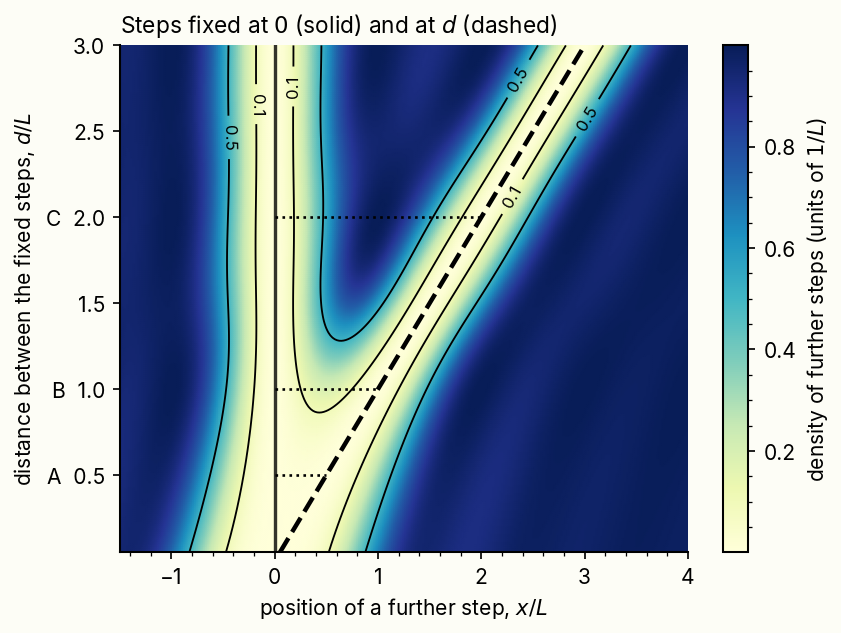

**Remark on the conclusion drawn from row C.** The authors write that two steps a distance $2L$ apart always have exactly one other step between them. The figure supports a weaker statement, about an average. I set out below what each part of the map establishes, and then what would have to be added.

**The solid line: one step and its surroundings.** The steps are the edges of atomic terraces on a slightly tilted crystal, and $L$ is their mean spacing. The map is calculated for long steps in thermal equilibrium that may not cross and have no other interaction; real steps generally repel as well. One step is held at $x=0$. Near the top of the map, to the left of the solid line, the colour passes from pale to dark blue within about one $L$. Other steps are scarce close to the fixed one, and farther away their density returns to about $1/L$, the value for the surface as a whole.

**The dashed line: a second fixed step.** Each horizontal row of the map is a separate situation, with the second step held at $x=d$. The colour then gives the density of any *further* step. Between the two lines, the pale margins of both steps compete for the same space. Follow the 0.5 contour down into the wedge: it turns back at a certain $d$, and below that separation the density between the pair never reaches half its normal value.

**Row A: from density to a count.** A density becomes a number of steps when it is added up along a length. The dotted line at A is $0.5L$ long, and it lies entirely in the region where the density is below $0.1/L$. The mean number of steps between the pair is therefore less than

$$0.5L\times\frac{0.1}{L}=0.05 .$$

This mean also limits a probability. Every pair with something in between contributes at least 1 to the count, so fewer than 5% of such pairs can have anything in between. At A, the figure alone proves that the two fixed steps are almost always neighbours.

**Row B: the same argument, with less force.** Here the dotted line enters the region above 0.1, but the colour bar puts the highest density at only about $0.2/L$. Over a length $L$ the mean count is thus below about 0.2, and at least about 80% of the pairs are neighbours. The conclusion still holds, though the guarantee is looser.

**Row C: where the argument stops.** The density now climbs to about $1/L$ midway between the fixed steps and falls off on both sides. The mean count, which I call $m$, can be estimated by replacing this hump with a rectangle of height $1/L$ whose edges lie where the density is one half. In units of $L$, the distance between the two 0.5 contours along the dotted line at C is then $m$. Please read it off; the authors' sentence rests on this number.

The reading is a mean, and a mean near one can arise in different ways. Every pair might have one step in between. Or about half the pairs might have none and the others two, with positions spread so that the colours along row C are the same. The limit that was so useful at A is now empty: it says that the fraction of pairs with something in between is no larger than about 1. The other rows do not settle the matter, because each of them also reports one further step at a time. Nowhere does the map say how often *two* further steps are present together.

**What would be needed.** One more curve is enough: the distribution of terrace widths, which counts only nearest neighbours. For this model it is closely approximated by

$$P(s)\approx\frac{32}{\pi^2}\,s^2e^{-4s^2/\pi},$$

where $s$ is the terrace width divided by $L$. At $s=2$ this gives 0.08, with an error of at most 0.005. The density of *all* steps at distance $2L$ from a given step, neighbours or not, is $1-[\sin(2\pi)/(2\pi)]^2=1$ in the same units. The ratio of the two is the fraction of pairs at C with nothing in between: $p_0\approx0.08$.

Let $p_1$ and $p_2$ be the fractions with one and two steps in between. Three or more are rare enough in this model to neglect. Then

$$p_0+p_1+p_2=1,\qquad p_1+2p_2=m,$$

and therefore

$$p_1=2-m-2p_0 .$$

With $m$ as read from row C, $p_1$ comes out near 0.8. Exactly one step in between is the usual case, but about one pair in five is an exception, and the exceptions include both empty gaps and gaps with two steps.

**Request.** Either add the terrace-width distribution and replace "always" by the fraction it yields, or keep the figure as it is and write that a pair at distance $2L$ has *on average* about one step in between.